# Frictional loss per cycle of a silver ball in partial slip on gold

A silver ball is pressed onto a gold finish by a steady normal force $P$ while a tangential force $T$ swings between $+Q$ and $-Q$, with $0<Q<\mu P$. Part of the contact slips and part sticks. The goal is the energy lost per cycle when $Q\ll\mu P$. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

1. Ball (body 1) and finish (body 2) are linear elastic, isotropic half-spaces near the contact, with shear moduli $G_i$ and Poisson ratios $\nu_i$, where $0\le\nu_i\le 1/2$. Inertia is left out.
2. The pressure is that of Hertz, $p(r)=p_0\sqrt{1-r^2/a^2}$ with $p_0=3P/(2\pi a^2)$. It stays fixed during the cycle, and coupling between normal and tangential loading is left out.
3. The shear traction acts along $x$. Coulomb's law with a constant coefficient $\mu$ is applied to this traction and to the $x$ component of slip. Slip along $y$ is left out.
4. $\delta$ is the displacement along $x$ of the distant part of the ball relative to the distant part of the finish. $T$ is the force on the ball along $x$.

Two abbreviations help:

$$k=\frac{\mu p_0}{a}=\frac{3\mu P}{2\pi a^3},\qquad \Lambda=\frac{2-\nu_1}{G_1}+\frac{2-\nu_2}{G_2}.$$

The friction limit is then $\mu p=k\sqrt{a^2-r^2}$.

## Step 1: Surface displacement under a shear traction

Cerruti's solution gives the surface displacement along $x$ at distance $s$ and angle $\varphi$ from a tangential point force $X$:

$$u_x=\frac{X}{2\pi G s}\,w(\varphi),\qquad w(\varphi)=1-\nu+\nu\cos^2\varphi .$$

Apply the traction $k\sqrt{c^2-r^2}$ on a circle of radius $c$. In polar coordinates about the observation point, the area element $s\,ds\,d\varphi$ cancels the $1/s$. Since $w(\varphi+\pi)=w(\varphi)$, opposite rays join into a full line.

**Predict:** what is the integral of $\sqrt{c^2-r^2}$ along a line that passes the centre at distance $h$?

On that line $r^2=h^2+\ell^2$, so the integral is the area of a half-disc of radius $\sqrt{c^2-h^2}$, or zero if the line misses the circle. Hence, at any surface point,

$$u_x=\frac{k}{4G}\int_0^{\pi}w(\varphi)\,\max(c^2-h^2,0)\,d\varphi .$$

Here $h$ depends on $\varphi$ and on the observation point.

## Step 2: Loading from zero to $T$

Slip needs $\mu p$ in an outer ring, while the inner circle $r<c$ must move as one piece. Try the difference of two such tractions:

$$\tau(r)=k\sqrt{a^2-r^2}-k\sqrt{c^2-r^2},$$

with the second term present for $r<c$.

**Predict:** how does the displacement vary inside $r<c$?

There every line has $h<c$, so the bracket becomes $(a^2-h^2)-(c^2-h^2)=a^2-c^2$. The dependence on position has cancelled. With $\int_0^\pi w\,d\varphi=\pi(2-\nu)/2$, the magnitudes in the two bodies add to

$$\delta=\frac{\pi k\Lambda}{8}(a^2-c^2)=D\left(1-\frac{c^2}{a^2}\right),\qquad D=\frac{3\mu P\Lambda}{16a}.$$

The slip elsewhere is $\delta$ minus the two surface displacements:

$$\sum_{i=1}^{2}\frac{k}{4G_i}\int_0^\pi w_i\,\max(h^2-c^2,0)\,d\varphi .$$

It is zero for $r\le c$ and positive in the ring. It grows as $c$ shrinks, so slip proceeds in the direction that friction opposes. Also $0\le\tau\le\mu p$, so the friction law is met.

The traction $k\sqrt{c^2-r^2}$ carries the force $2\pi kc^3/3=\mu P\,c^3/a^3$. Therefore

$$T=\mu P\left(1-\frac{c^3}{a^3}\right),\qquad \delta=D\,f\!\left(\frac{T}{\mu P}\right),\qquad f(t)=1-(1-t)^{2/3}.$$

## Step 3: Reversal

Loading stops at $T=Q$, where the stick radius is $c$. Now $T$ decreases.

**Predict:** by how much must the traction in the newly slipping ring change?

It must go from $+\mu p$ to $-\mu p$, a change of $-2\mu p$. So the change in traction is $-2$ times the loading form, with a new stick radius $b$:

$$\Delta\tau=-2k\left[\sqrt{a^2-r^2}-\sqrt{b^2-r^2}\right],$$

again with the second root present for $r<b$. The force and displacement change accordingly:

$$Q-T=2\mu P\left(1-\frac{b^3}{a^3}\right),\qquad \delta_{\rm u}(T)=D\left[f(q)-2f\!\left(\frac{Q-T}{2\mu P}\right)\right],\qquad q=\frac{Q}{\mu P}.$$

For $T\ge -Q$ the first relation gives $b\ge c$. The total traction then has three forms:

- For $b<r<a$ it is $-\mu p$.
- For $c<r<b$ it is $-\mu p+2k\sqrt{b^2-r^2}$, which lies between $-\mu p$ and $\mu p$.
- For $r<c$ it is $-\mu p+2k\sqrt{b^2-r^2}-k\sqrt{c^2-r^2}$, which lies between the same limits because $c\le b\le a$.

The slip formula of Step 2, doubled and reversed, shows that the ring slips backwards as $b$ shrinks.

At $T=-Q$ one has $b=c$, and the traction is the exact negative of that at $T=+Q$. Reloading is therefore the mirror image:

$$\delta_{\rm r}(T)=D\left[-f(q)+2f\!\left(\frac{Q+T}{2\mu P}\right)\right].$$

At $T=Q$ this returns to $Df(q)$, so the loop closes.

## Step 4: Area of the loop

After a full cycle the tractions and the elastic energy are back at their starting values. The net work of $T$ has therefore gone into friction. Integration by parts round the closed loop gives

$$\Delta W=\oint T\,d\delta=\int_{-Q}^{Q}(\delta_{\rm u}-\delta_{\rm r})\,dT .$$

The constant terms contribute $4\mu P D\,q f(q)$. In each remaining term, substitute $t=(Q\mp T)/(2\mu P)$, so that $|dT|=2\mu P\,dt$ and $t$ runs over $0\ldots q$. Together they contribute $-8\mu PD\int_0^q f\,dt$:

$$\Delta W=4\mu PD\left[q f(q)-2\int_0^q f(t)\,dt\right].$$

With $\int_0^q f\,dt=q-\frac35\left[1-(1-q)^{5/3}\right]$ this becomes

$$\Delta W=\frac{9\mu^2P^2\Lambda}{10a}\left\{1-(1-q)^{5/3}-\frac{5q}{6}\left[1+(1-q)^{2/3}\right]\right\}.$$

## Step 5: Small amplitude

**Predict:** which power of $Q$ leads? A linear spring has $f\propto t$. What does the bracket $qf-2\int f$ give for it?

It gives zero, because a linear spring encloses no area. The loss starts with the curvature of $f$:

$$f(t)=\frac23t+\frac19t^2+\frac4{81}t^3+\dots$$

$$q f(q)-2\int_0^q f\,dt=\left(\frac19-\frac2{27}\right)q^3+\left(\frac4{81}-\frac2{81}\right)q^4+\dots=\frac{q^3}{27}\left(1+\frac{2q}{3}+\dots\right).$$

Multiply by $4\mu PD=3\mu^2P^2\Lambda/(4a)$ and insert $q=Q/(\mu P)$. As $Q/(\mu P)\to0$ at fixed $P$, $a$ and $\mu$,

$$\boxed{\Delta W\simeq\frac{Q^3}{36\,a\,\mu P}\left[\frac{2-\nu_1}{G_1}+\frac{2-\nu_2}{G_2}\right]}$$

The first correction multiplies this by $1+2Q/(3\mu P)$.

## Numerical illustration: Ag ball on an Au finish

Treat both metals as polycrystals with randomly oriented grains, and the gold as thick compared with $a$. The room-temperature cubic constants listed by Blaschke are:

| Metal | $C_{11}$ (GPa) | $C_{12}$ (GPa) | $C_{44}$ (GPa) |
|---|---|---|---|
| Ag | 123.99 | 93.67 | 46.12 |
| Au | 192.44 | 162.98 | 42 |

The model takes $G$ as the Hill average, the mean of the Voigt and Reuss values:

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

With the bulk modulus $B=(C_{11}+2C_{12})/3$, the Poisson ratio is $\nu=(3B-2G)/(6B+2G)$. The results are:

- Ag: $G_1=$ 29.6 GPa, $\nu_1=$ 0.370
- Au: $G_2=$ 27.6 GPa, $\nu_2=$ 0.424

Assume a ball whose foot has a radius of curvature $R=$ 1 mm, a flat finish and a friction coefficient $\mu=$ 0.5. The given forces are $P=$ 0.01 N and $Q=$ 0.0005 N, so $Q/(\mu P)=$ 0.10.

Hertz's contact radius follows from

$$a^3=\frac{3PR}{4E^*},\qquad \frac1{E^*}=\frac{1-\nu_1}{2G_1}+\frac{1-\nu_2}{2G_2},$$

which gives $a=$ 5.41 µm, less than a hundredth of $R$. The stick circle at full amplitude has $c/a=(1-q)^{1/3}=$ 0.965.

**Predict:** does the small-amplitude formula lie above or below the full loop area?

The correction factor $1+2q/3$ exceeds one, so it lies below:

- Small-amplitude formula: $\Delta W=$ 1.44 × 10⁻¹⁴ J per cycle
- Full expression of Step 4: $\Delta W=$ 1.54 × 10⁻¹⁴ J per cycle

Their ratio, full to limiting, is 1.072, while $1+2q/3$ gives 1.067. These losses belong to the model with its assumed $R$ and $\mu$.

The plot below shows both losses against $Q/(\mu P)$, with $P=$ 0.01 N, $R=$ 1 mm and $\mu=$ 0.5 held fixed. At small amplitude the curves run together along the cubic law. Towards the sliding limit $Q=\mu P$ the full loss pulls away upwards, reaching 5.4 times the small-amplitude value there.

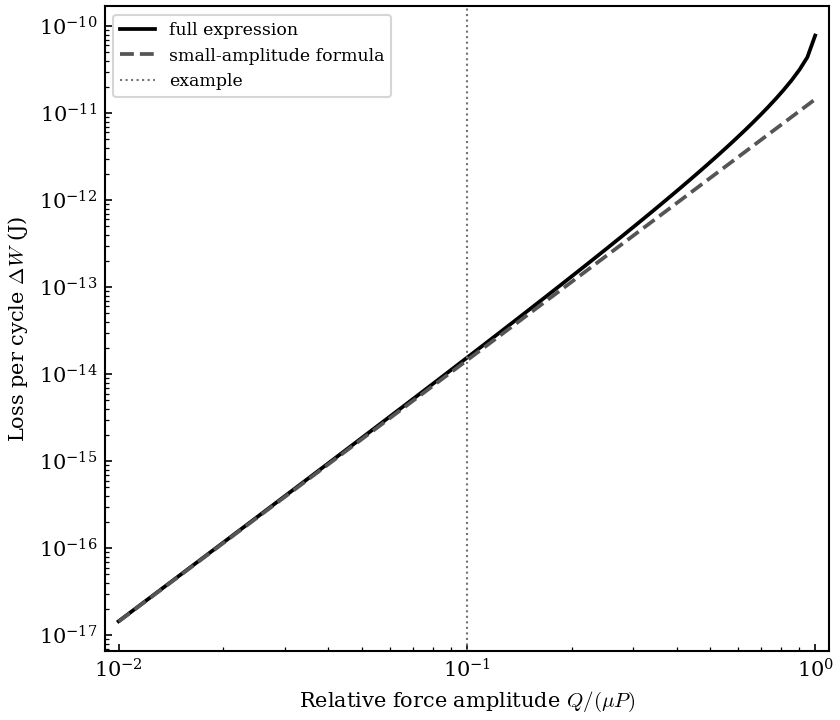

